# Why does the pulse needed to flip a latch get so long near the static upset current, and how far does the scaling hold?

I model a metal-oxide thin-film latch by the difference $v$ of its two storage-node voltages:

$$C\frac{dv}{dt}=av-bv^3+I. \tag{1}$$

My values are $C=$ 1 pF and $a=$ 100 nS. The disturbance is a rectangular current pulse of height $I$. I want to understand the static upset current and the pulse width required just above it,

$$I_c=\frac{2a}{3}\sqrt{\frac{a}{3b}},\qquad t_p\simeq\frac{\pi C}{\sqrt{(I-I_c)\sqrt{3ab}}}. \tag{2}$$

Where does the square root come from, and how close is "just above"? What replaces it for strong pulses, how does it scale with $a$, $b$ and $C$, and does the divergence survive random noise?

---

## Answer

Both formulas follow from (1). The second is the leading term of an expansion in $(I-I_c)/I_c$, and its first correction is a negative constant times $C/a$. Strong pulses obey a critical-charge law instead, and white noise makes the mean passage time finite at $I_c$.

### Premises and dimensional analysis

Take $C$, $a$ and $b$ positive and constant. With $I=0$, equation (1) has stable states at $\pm v_0$, where $v_0=\sqrt{a/b}$, and an unstable state at $v=0$. The latch starts at $-v_0$, and the pulse has $I>0$. Once the pulse ends, a positive $v$ flows to $+v_0$ and a negative $v$ returns to $-v_0$. The required width $t_p$ is therefore the time taken to reach $v=0$. Random noise is absent until the section that introduces it.

The five quantities $C,a,b,I,t_p$ involve three independent units (volt, ampere, second), so they form two dimensionless groups. Define

$$\tau=\frac Ca,\qquad v_f=\sqrt{\frac{a}{3b}},\qquad x=\frac{v}{v_f},\qquad s=\frac t\tau,\qquad j=\frac{3I}{2av_f}.$$

Equation (1) becomes

$$\frac{dx}{ds}=\frac{2j-g(x)}{3},\qquad g(x)=x^3-3x, \tag{3}$$

and the path runs from $x=-\sqrt3$ to $x=0$. The answer must have the form $t_p=\tau\,\theta(j)$, so one function contains every limit of every parameter.

On the path, $g$ vanishes at both ends and has its maximum, $g=2$, at $x=-1$. For $j\le1$ the state cannot pass that point, however long the pulse lasts. For $j>1$ the velocity is positive along the whole path. The threshold is thus $j=1$, which gives $I_c=2av_f/3$ as in (2), and $j=I/I_c$.

### The pulse width in closed form

Separating variables in (3) gives

$$\theta(j)=\int_{-\sqrt3}^{0}\frac{3\,dx}{2j+3x-x^3},\qquad j>1. \tag{4}$$

The integrand falls as $j$ rises, so a stronger pulse needs less time. Put

$$j=\cosh3\varphi,\qquad r=2\cosh\varphi,\qquad w=\sqrt3\sinh\varphi,$$

with $\varphi>0$. Then $r^3-3r=2j$, and the denominator factors as $(r-x)P(x)$ with $P=(x+r/2)^2+w^2$. The partial fractions are

$$\frac{3}{(r-x)P}=\frac1{r^2-1}\left[\frac1{r-x}+\frac{x+2r}{P}\right],$$

and integration yields

$$\theta=\frac{3}{2(r^2-1)}\left[\ln\left(1+\frac{\sqrt3}{r}\right)+\frac rw\left(\arctan\frac{r}{2w}+\arctan\frac{2\sqrt3-r}{2w}\right)\right]. \tag{5}$$

### Just above threshold: the bottleneck

Write $j=1+\varepsilon$ and $x=-1+u$. Equation (3) reads

$$\frac{du}{ds}=\frac{2\varepsilon}{3}+u^2-\frac{u^3}{3}. \tag{6}$$

At $u=0$ the pulse nearly cancels the largest restoring current. The velocity there is of order $\varepsilon$ over a region of width of order $\sqrt\varepsilon$, so the crossing takes a time of order $\varepsilon^{-1/2}$. Dropping the cubic term and extending the limits gives

$$\theta\simeq\int_{-\infty}^{\infty}\frac{du}{2\varepsilon/3+u^2}=\pi\sqrt{\frac{3}{2\varepsilon}}.$$

Since $I_c\sqrt{3ab}=2a^2/3$, multiplying by $\tau$ reproduces the width in (2). Half of this time is spent within $|u|<\sqrt{2\varepsilon/3}$.

The corrections come from (5). For $r<2\sqrt3$, apply $\arctan z=\pi/2-\arctan(1/z)$ to both arctangents. The two terms $\pi/2$ together contribute

$$\frac{\sqrt3\,\pi\cosh\varphi}{\sinh3\varphi}=\pi\sqrt{\frac{3}{2\varepsilon}}\left(1-\frac{5\varepsilon}{36}+\dots\right),$$

where $\sinh3\varphi=\sqrt{\varepsilon(2+\varepsilon)}$ and $\cosh\varphi=1+\varepsilon/9+\dots$ were used. The remainder is regular and even in $\varphi$, hence a power series in $\varepsilon$. Evaluating it at $r=2$, $w\to0$ gives

$$\theta=\pi\sqrt{\frac{3}{2\varepsilon}}-K-\frac{5\pi}{36}\sqrt{\frac{3\varepsilon}{2}}+O(\varepsilon), \tag{7}$$

$$K=\frac{3+\sqrt3}{2}-\frac12\ln\left(1+\frac{\sqrt3}{2}\right).$$

Numerically $K=$ 2.054. Its first part equals $\int du/u^2$ taken outside the true end points $u=1-\sqrt3$ and $u=1$, which is the time wrongly added by extending the limits. The logarithm is the contribution of the cubic term. Near threshold, (2) therefore overestimates the width by $K\tau$, a relative error of order $\sqrt\varepsilon$.

### Far above threshold: critical charge

Because $0\le g\le2$ on the path, the integrand of (4) is a geometric series in $g/(2j)$ that converges for every $j>1$. The path averages of $g/2$ and $(g/2)^2$ are $3\sqrt3/8$ and $18/35$, so

$$\theta=\frac{3\sqrt3}{2j}\left(1+\frac{3\sqrt3}{8j}+\frac{18}{35j^2}+\dots\right). \tag{8}$$

With $Q_0=Cv_0=(3\sqrt3/2)I_c\tau$, the bracket is the ratio $It_p/Q_0$. All its terms are positive. The injected charge therefore exceeds $Q_0$ at every finite current and tends to $Q_0$ as $j\to\infty$. In the original variables,

$$t_p=\frac CI\sqrt{\frac ab}+\frac{Ca^2}{4bI^2}+\dots \tag{9}$$

The first term is the time to charge the capacitance through $v_0$. The second makes up for the charge that the restoring current removes in the meantime.

### Below threshold: slow relaxation

For $0\le j<1$ a sustained current moves the latch to the root $x_*$ of $g=2j$ that lies between $-\sqrt3$ and $-1$. Linearising (3) there gives the relaxation rate $\lambda=(x_*^2-1)/\tau$.

For small $j$, the root is $x_*=-\sqrt3+j/3+\dots$, so

$$\lambda\tau=2-\frac{2j}{\sqrt3}+\dots$$

Near threshold, put $d=\sqrt{2(1-j)/3}$. The stable zero of (6) is $u=-d+d^2/6+\dots$, and

$$\lambda\tau=2d+\frac23d^2+\dots$$

The relaxation time thus diverges as $(I_c-I)^{-1/2}$, with the same exponent as the pulse width on the other side.

### Crossovers

**In current.** Let $\delta$ be a tolerated relative error. By the first two terms of (7), formula (2) exceeds the true width by the fraction $\delta$ at

$$\varepsilon\simeq\frac{3\pi^2}{2K^2}\left(\frac{\delta}{1+\delta}\right)^2.$$

For $\delta=$ 0.1 this estimate is 0.0290, and solving with (5) gives 0.0274. That is the meaning of "just above" at this tolerance.

At the other end, (8) shows that the charge exceeds $Q_0$ by the fraction $\delta$ at $j\simeq3\sqrt3/(8\delta)$. For the same tolerance this estimate is 6.50, and (5) gives 7.29. Between the two boundaries, neither leading law meets the tolerance. The boundaries are pure numbers, independent of $C$, $a$ and $b$.

The pulse width $t_p/\tau$ from (5) is plotted against $\varepsilon=I/I_c-1$ together with the two leading laws; in these variables the curves are the same for all $C$, $a$ and $b$. The width follows the square-root law (2) near threshold and the critical-charge law $t_p=Q_0/I$ for strong pulses, staying below the first and above the second. The vertical lines at $\varepsilon=$ 0.0274 and $\varepsilon=$ 6.29 enclose the range where neither law meets the tolerance $\delta=$ 0.1.

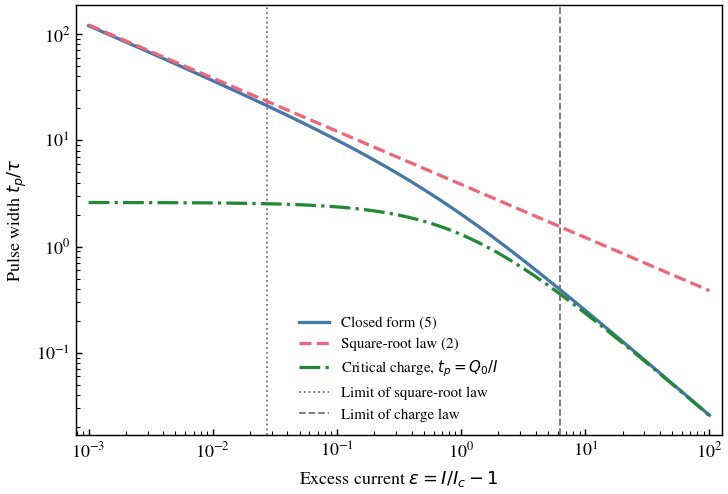

**In pulse width.** Inverting (7) and (8) gives the current required for a given width:

$$I\simeq I_c\left[1+\frac{3\pi^2\tau^2}{2(t_p+K\tau)^2}\right]\qquad(t_p\gg\tau), \tag{10}$$

$$I\simeq\frac{Q_0}{t_p}+\frac{3\sqrt3}{8}I_c\qquad(t_p\ll\tau). \tag{11}$$

The dynamic noise margin approaches the static one as the inverse square of the width. The leading asymptotes $I=I_c$ and $I=Q_0/t_p$ meet at

$$t_\times=\frac{Q_0}{I_c}=\frac{3\sqrt3}{2}\,\tau.$$

At this width, (5) requires a current of 1.73 times $I_c$.

### Scaling with the circuit parameters

Hold $I$ fixed and vary one parameter at a time, using $j=(3\sqrt3/2)\,I\,b^{1/2}a^{-3/2}$.

**Capacitance.** $C$ does not appear in $j$. The width is proportional to $C$ in every regime, and $I_c$ is independent of it.

**Linear conductance.** Here $j=(a_c/a)^{3/2}$ with $a_c=(27bI^2/4)^{1/3}$. For $a\ll a_c$, equation (9) gives $t_p\propto\sqrt a$, with a relative correction proportional to $a^{3/2}$. As $a$ approaches $a_c$ from below, $\varepsilon\simeq\frac32(1-a/a_c)$ and

$$t_p\simeq\frac{C}{a_c}\left[\frac{\pi}{\sqrt{1-a/a_c}}-K\right].$$

For $a\ge a_c$ the pulse cannot upset the latch.

**Cubic coefficient.** Here $j=\sqrt{b/b_c}$ with $b_c=4a^3/(27I^2)$. For $b\gg b_c$, equation (9) gives $t_p\propto b^{-1/2}$, with a relative correction proportional to $b^{-1/2}$. As $b$ approaches $b_c$ from above, $\varepsilon\simeq\frac12(b/b_c-1)$ and

$$t_p\simeq\tau\left[\pi\sqrt{\frac{3}{b/b_c-1}}-K\right].$$

For $b\le b_c$ there is no upset.

If instead $a$ and $b$ are scaled together, the logic level $v_0$ stays fixed. Then $I_c=2av_0/(3\sqrt3)$ grows with $a$ while $Q_0=Cv_0$ is unchanged. At a fixed logic level, conductance sets the margin against long pulses and capacitance sets the margin against short ones.

### Random noise cuts off the divergence

Add to (1) a Gaussian white current $\xi$. Assume it has the thermal strength of a conductance $a$ at temperature $T$, so that $\langle\xi(t)\xi(t')\rangle=2k_BTa\,\delta(t-t')$, with $\delta(t-t')$ the Dirac function. This introduces a third dimensionless group,

$$\sigma=\frac{k_BT}{Cv_f^2}.$$

Equation (6) gains a term $\sqrt{2\sigma}\,\zeta(s)$, where $\zeta$ is unit white noise. Rescaling with $u=\sigma^{1/3}y$ and $s=\sigma^{-1/3}s'$ gives

$$\frac{dy}{ds'}=\mu+y^2-\frac{\sigma^{1/3}}{3}y^3+\sqrt2\,\zeta(s'),\qquad \mu=\frac{\varepsilon}{\varepsilon_n},\qquad \varepsilon_n=\frac32\sigma^{2/3}.$$

In the limit $\sigma\to0$ at fixed $\mu$, the cubic term vanishes and the ends of the path move to $\pm\infty$. With the current held on, the mean first-passage formula for one-dimensional diffusion in the potential $U=-\mu y-y^3/3$ gives

$$\langle t\rangle=\tau\sigma^{-1/3}\int_{-\infty}^{\infty}dy\int_{-\infty}^{y}dy'\,e^{U(y)-U(y')}.$$

With $z=y-y'$ and $m=(y+y')/2$, the exponent is $-\mu z-m^2z-z^3/12$. The Gaussian integral over $m$ leaves

$$\langle t\rangle=\tau\sigma^{-1/3}\sqrt\pi\int_0^\infty z^{-1/2}e^{-\mu z-z^3/12}\,dz. \tag{12}$$

This has three regimes:

- For $\mu\gg1$, expanding $e^{-z^3/12}$ recovers the width in (2), multiplied by $1-5/(32\mu^3)+\dots$
- At $\mu=0$, the mean time is finite: $\langle t\rangle=\frac13\sqrt\pi\,12^{1/6}\,\Gamma(1/6)\,\tau\sigma^{-1/3}$.
- For $\mu\ll-1$, Laplace's method about $z=2\sqrt{|\mu|}$ gives activated escape, $\langle t\rangle\simeq\pi\tau\sigma^{-1/3}|\mu|^{-1/2}\exp(\frac43|\mu|^{3/2})$.

The square-root law therefore holds in the window $\varepsilon_n\ll\varepsilon\ll1$. Reducing $C$ narrows this window, because $\varepsilon_n\propto C^{-2/3}$. The mean time at threshold scales as $C^{4/3}$.

### Numbers for your latch

Your $C$ and $a$ fix $\tau=$ 10 µs, the correction $K\tau=$ 20.5 µs and the crossover $t_\times=$ 26.0 µs.

The voltage and current scales also need $b$. I assume $b=$ 25 nA/V³, so the values that depend on it belong to this model latch. They are $v_0=$ 2 V, $v_f=$ 1.15 V, $I_c=$ 77.0 nA and $Q_0=$ 2 pC. The table gives widths in µs.

| $I/I_c$ | Closed form (5) | Leading law (2) | Two terms of (7) | Three terms of (8) | $It_p/Q_0$ from (5) |
|---|---|---|---|---|---|
| 1.001 | 1196.0 | 1216.7 | 1196.2 | – | 46.1 |
| 1.01 | 363.8 | 384.8 | 364.2 | – | 14.1 |
| 1.1 | 100.5 | 121.7 | 101.1 | 47.6 | 4.25 |
| 2 | 20.2 | 38.5 | 17.9 | 18.9 | 1.55 |
| 10 | 2.78 | 12.83 | – | 2.78 | 1.07 |

By (10), a pulse lasting 1 ms upsets the latch when it exceeds $I_c$ by 0.109 nA. By (11), a pulse lasting 1 µs needs 2050 nA.

With the assumed noise at $T=$ 300 K, $\sigma=$ 3.11 × 10⁻⁹ and $\varepsilon_n=$ 3.19 × 10⁻⁶. The mean passage time at $I=I_c$ is then 34.1 ms. For this model, the width in (2) is accurate to the chosen tolerance when $I-I_c$ lies well above the noise scale $\varepsilon_nI_c=$ 0.246 pA and below 2.11 nA.